# Threshold shift from a donor sheet: the assumption of equal surface potential

## Statement

A p-type body with acceptor density $N_A$ carries a donor sheet of dose $D$ (donors per area) at depth $d$ beneath its oxide interface. When threshold is read at the same surface potential $\psi_0$ with and without the sheet, the sheet changes the threshold voltage by

$$
\Delta V_0=\frac{q}{C_{ox}}\left[N_A(W-W_0)-D\right],\qquad W=\sqrt{W_0^2+\frac{2Dd}{N_A}},\qquad W_0=\sqrt{\frac{2\varepsilon\psi_0}{qN_A}} .
$$

The assumption examined here is the equal surface potential. Suppose instead that threshold is read at the same number of channel electrons per area. The shift is then $\Delta V_0+\delta V$. To first order in the thermal voltage $v=k_BT/q$,

$$
\delta V=v\left(1+\frac{C_d+C_{it}}{C_{ox}}\right)\ln r,\qquad r=\frac{N_AW-D}{N_AW_0},\qquad C_d=\frac{\varepsilon}{W}.
$$

Here $r$ is the ratio of the surface fields with and without the sheet at $\psi_0$, and $C_{it}$ is the capacitance per area of the interface traps. For $d<W_0$ both $\Delta V_0$ and $\delta V$ are negative, so the correction enlarges the downward shift.

For the model of a nitrogen-counter-doped 4H-SiC Si-face MOSFET evaluated below, $\Delta V_0$ is −2.19 V and $\delta V$ is −76.1 mV, which is 3.5 percent of $\Delta V_0$.

## Conventions and premises

The coordinate $x$ runs from the interface into the body. The potential $\psi(x)$ is zero in the neutral body, and $\psi_s=\psi(0)$ is positive in inversion. The field $F=-d\psi/dx$ at $x=0^+$ is positive when it points into the body. The charge $q$ is positive, $\varepsilon$ is the permittivity of the semiconductor, and $C_{ox}$ is the oxide capacitance per area. Source and body share one potential, and the drain bias is small enough to leave the channel in equilibrium. A shift means the value with the sheet minus the value without it.

The derivation uses these premises:

1. Acceptors and donors are fully ionised. The depletion layer has a sharp edge at $x=W$.
2. The sheet lies at $d<W_0$, and $D<N_A(W-d)$. The second condition keeps the potential falling all the way from the interface to $W$, so that the channel is a surface channel.
3. Channel electrons follow Boltzmann statistics in the classical potential. Their charge is left out of the Poisson equation.
4. The flat-band voltage, the oxide and the interface traps are the same in both devices. The trap density per energy and area, $D_{it}$, is constant over the energies whose occupation changes.

## Where the assumption enters

Below the interface the charge density is $-qN_A$ for $0<x<W$, plus $qD$ concentrated at $x=d$. With the abbreviation $K=qN_A/\varepsilon$, Gauss's law gives the field

$$
-\frac{d\psi}{dx}=
\begin{cases}
K(W-x)-qD/\varepsilon, & 0<x<d,\\
K(W-x), & d<x<W.
\end{cases}
$$

Integration from the interface to the depletion edge yields

$$
\psi_s=\frac{q}{\varepsilon}\left(\frac{N_AW^2}{2}-Dd\right),
$$

and the field at the interface is

$$
F=\frac{q}{\varepsilon}(N_AW-D).
$$

Solving the first relation for $W$ at $\psi_s=\psi_0$ gives the width in the statement. Setting $D=0$ gives $W_0$ and the reference field $F_0=KW_0$.

The gate voltage is the sum of the flat-band voltage, the band bending and the oxide drop:

$$
V_G=V_{FB}+\psi_s+\frac{\varepsilon F-Q_{it}(\psi_s)}{C_{ox}} .
$$

The trap charge $Q_{it}$ depends on $\psi_s$ because a change of band bending moves the trap levels relative to the Fermi level. It is measured from its flat-band value.

Now subtract the gate voltage without the sheet from the gate voltage with it. **At this subtraction the assumption enters.** If both voltages are taken at $\psi_s=\psi_0$, the terms $V_{FB}$, $\psi_s$ and $Q_{it}$ all cancel. What remains is $\varepsilon(F-F_0)/C_{ox}$, which is $\Delta V_0$. In terms of the field ratio $r=F/F_0$,

$$
\Delta V_0=\frac{qN_AW_0}{C_{ox}}(r-1).
$$

The sign follows from $W^2-W_0^2=2Dd/N_A$:

$$
N_A(W-W_0)-D=-D\left(1-\frac{2d}{W+W_0}\right).
$$

For $d<W_0$ the bracket on the right is positive, since $W>W_0$. Hence $r<1$ and $\Delta V_0<0$.

## Why equal potential does not mean equal electron density

The electron density at depth $x$ is $(n_i^2/N_A)\,e^{\psi(x)/v}$, where $n_i$ is the intrinsic density. Its integral over the depletion layer is

$$
n=\frac{n_i^2}{N_A}\,e^{\psi_s/v}\,\ell,\qquad
\ell=\int_0^W e^{-[\psi_s-\psi(x)]/v}\,dx .
$$

The length $\ell$ is an effective thickness of the electron layer. Between the interface and the sheet, the potential drop is

$$
\psi_s-\psi(x)=Fx-\frac{Kx^2}{2}.
$$

By premise 2 the drop keeps rising beyond the sheet. As $v$ tends to zero at fixed geometry and fixed $\psi_0$, the integral is therefore governed by the end point $x=0$. Substitute $x=vt/F$ and expand the quadratic term:

$$
\ell=\frac{v}{F}\int_0^\infty e^{-t}\left(1+\frac{vK}{2F^2}t^2+\cdots\right)dt
=\frac{v}{F}\left[1+\frac{vK}{F^2}+O(v^2)\right].
$$

The kink at the sheet contributes a term that carries the factor $e^{-(Fd-Kd^2/2)/v}$. This factor vanishes faster than any power of $v$.

To leading order the thickness is $v/F$. The donors lower the surface field, so the electron layer becomes thicker. At the same surface potential the device with donors thus holds $1/r$ times as many channel electrons per area as the device without them. A criterion of equal density is met at a lower surface potential.

## Derivation of the first correction

Let $n_t$ be the electron density per area that the device without donors has at $\psi_0$. This choice makes the two criteria agree for the reference device. The device with donors reaches $n_t$ at $\psi_0+s$, where

$$
e^{s/v}\,\ell(\psi_0+s)=\ell_0 .
$$

Here $\ell_0$ is the thickness without donors at $\psi_0$. The factor $n_i^2/N_A$ has dropped out. Taking the logarithm and inserting the leading thicknesses gives

$$
s=v\ln\frac{F}{F_0}+O(v^2)=v\ln r+O(v^2).
$$

The change of surface potential is passed on to the gate. At fixed dose, $W^2=2\varepsilon\psi_s/(qN_A)+2Dd/N_A$, so

$$
\frac{dW}{d\psi_s}=\frac{\varepsilon}{qN_AW},\qquad
\frac{d(\varepsilon F)}{d\psi_s}=\frac{\varepsilon}{W}=C_d .
$$

Raising $\psi_s$ by $d\psi_s$ lowers the trap levels by $q\,d\psi_s$ relative to the Fermi level. It fills $D_{it}\,q\,d\psi_s$ traps per area, and the trap charge changes by $-q^2D_{it}\,d\psi_s$. With $C_{it}=q^2D_{it}$,

$$
\frac{dV_G}{d\psi_s}=1+\frac{C_d+C_{it}}{C_{ox}} .
$$

Multiplication by $s$ gives the stated $\delta V$. The traps cancel from $\Delta V_0$, but they enter $\delta V$ because the surface potential at threshold has moved.

## Relative size and small doses

Dividing $\delta V$ by $\Delta V_0$ gives

$$
\frac{\delta V}{\Delta V_0}
=\frac{v\,(C_{ox}+C_d+C_{it})}{qN_AW_0}\;\frac{\ln r}{r-1}.
$$

For a small dose,

$$
r-1=-\frac{D}{N_AW_0}\left(1-\frac{d}{W_0}\right)+O(D^2),
$$

and $\ln r/(r-1)$ tends to 1. The relative correction then approaches

$$
\rho_0=\frac{v\,(C_{ox}+\varepsilon/W_0+C_{it})}{qN_AW_0},
$$

which contains neither the dose nor the depth of the sheet. A thinner oxide raises $C_{ox}$ and with it the relative correction. A larger trap density does the same.

At finite dose $r<1$, and $\ln r<r-1<0$ makes the factor $\ln r/(r-1)$ larger than 1. The logarithm weights the correction towards doses that nearly cancel the surface field.

## Evaluation for the counter-doped MOSFET

The device has the following given data:

- temperature 300 K
- oxide thickness 50 nm
- acceptor density 10¹⁷ cm⁻³
- nitrogen dose 10¹² cm⁻² at a depth of 10 nm

The band gap of 4H-SiC is the compiled value 3.26 eV (Deguchi 2016). It is listed without a temperature and is applied here at the device temperature as an assumption. The other parameters are assumed:

- relative permittivity of the semiconductor 10
- relative permittivity of the oxide 3.9
- geometric mean $N_g$ of the two effective densities of states 2 × 10¹⁹ cm⁻³
- trap density $D_{it}$ 10¹² cm⁻² eV⁻¹

The results below belong to this model.

The reference potential is taken as $\psi_0=2v\ln(N_A/n_i)$, at which the surface electron density equals $N_A$. With $n_i=N_g\,e^{-E_g/(2k_BT)}$ this becomes

$$
\psi_0=\frac{E_g}{q}-2v\ln\frac{N_g}{N_A}.
$$

| Quantity | Value |
|---|---:|
| Reference potential $\psi_0$ | 2.99 V |
| Width without donors $W_0$ | 181.7 nm |
| Width with donors $W$ | 187.1 nm |
| Surface field without donors $F_0$ | 329 kV/cm |
| Surface field with donors $F$ | 158 kV/cm |
| Field ratio $r$ | 0.479 |
| Change of surface potential $v\ln r$ | −19.0 mV |

The change of surface potential reaches the gate in three parts. The band bending itself contributes −19.0 mV, the depletion charge −13.0 mV, and the trap charge −44.1 mV. Their sum is $\delta V$, −76.1 mV.

The same formulas at smaller doses, with all other data unchanged, give:

| Dose (cm⁻²) | $r$ | $\Delta V_0$ (V) | $\delta V$ (mV) | $\delta V/\Delta V_0$ (percent) |
|---:|---:|---:|---:|---:|
| 2.50 × 10¹¹ | 0.870 | −0.548 | −14.5 | 2.64 |
| 5.00 × 10¹¹ | 0.740 | −1.10 | −31.3 | 2.85 |
| 10¹² | 0.479 | −2.19 | −76.1 | 3.47 |

The small-dose limit $\rho_0$ is 2.47 percent. The relative correction grows down the table.

## The next term and the full integral

The second-order term shows how far the first correction can be trusted in this model. Keeping one more order in the equation for $s$ requires two ingredients. The first is the bracket in $\ell$. The second is the change of the field with surface potential, $F(\psi_0+s)=F+s/W+O(s^2)$. Together they give

$$
s=v\ln r+v^2\left[\frac{\ln r}{FW}+\frac{K}{F_0^2}-\frac{K}{F^2}\right]+O(v^3).
$$

The gate voltage also has a curvature,

$$
\frac{d^2V_G}{d\psi_s^2}=-\frac{C_d}{C_{ox}KW^2},
$$

because $C_d$ falls as the depletion layer widens. The second-order part of the correction is therefore

$$
\delta V_2=\left(1+\frac{C_d+C_{it}}{C_{ox}}\right)v^2\left[\frac{\ln r}{FW}+\frac{K}{F_0^2}-\frac{K}{F^2}\right]-\frac{C_d\,(v\ln r)^2}{2C_{ox}KW^2}.
$$

For the device above, $\delta V_2$ is −2.19 mV.

An independent value follows from the thickness integral without expansion in $v$. The equation for $s$ is solved by repeating

$$
s\;\leftarrow\;v\ln\frac{\ell_0}{\ell(\psi_0+s)}
$$

from $s=0$, with the potential on both sides of the sheet included in $\ell$. The result is $s$ = −19.5 mV. Inserted into the gate-voltage equation, it gives a correction of −78.2 mV. The first-order formula gives −76.1 mV, and the first two orders together give −78.3 mV.

The relative correction starts near the small-dose limit $\rho_0$ and climbs ever more steeply with dose, while the full integral stays slightly above the first-order formula. Both are plotted as $\delta V/\Delta V_0$ against the donor dose, with the sheet depth held at 10 nm, the oxide thickness at 50 nm and all other data of the model device unchanged.

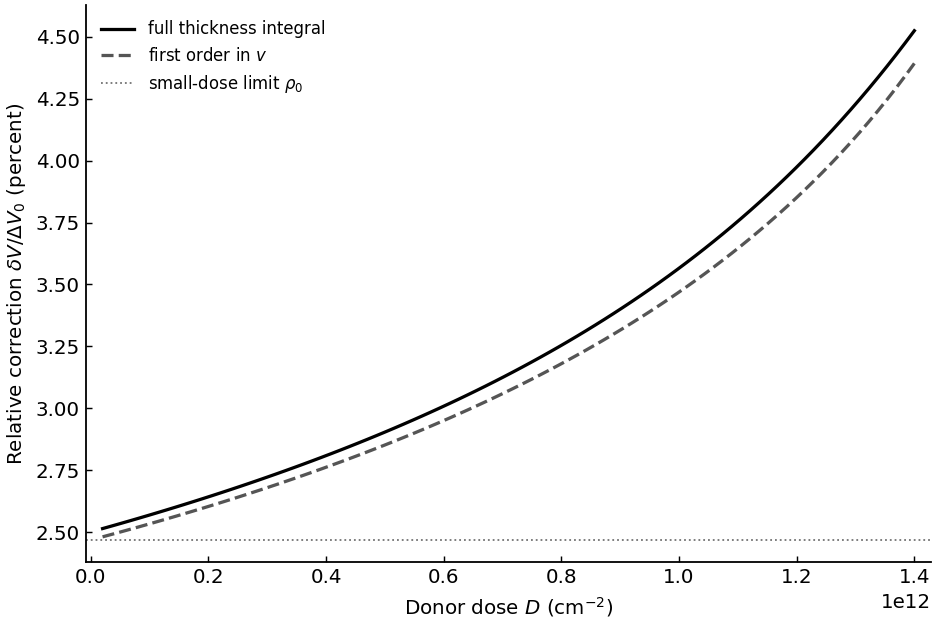

The electron density at threshold is 7.90 × 10⁹ cm⁻². This is 0.91 percent of the net depletion dose $N_AW-D$ of the device with donors, which measures the charge omitted under premise 3. The direct oxide drop $qn_t/C_{ox}$ of these electrons is equal in both devices under the equal-density criterion and cancels from the shift.

## Consequence for the dose

Suppose a dose $D$ has been chosen from $\Delta V_0$ to reach a target shift, and threshold is then read at equal electron density. The dose must be changed by an amount $\delta D$ that compensates $\delta V$. From $W^2=W_0^2+2Dd/N_A$,

$$
\frac{d\,\Delta V_0}{dD}=-\frac{q}{C_{ox}}\left(1-\frac{d}{W}\right).
$$

The condition $(d\,\Delta V_0/dD)\,\delta D+\delta V=0$ then gives, to first order in $v$,

$$
\delta D=\frac{C_{ox}\,\delta V}{q\,(1-d/W)} .
$$

Since $\delta V$ is negative, the required dose is smaller. In the model device $\delta D$ is −3.47 × 10¹⁰ cm⁻², or −3.5 percent of the original dose.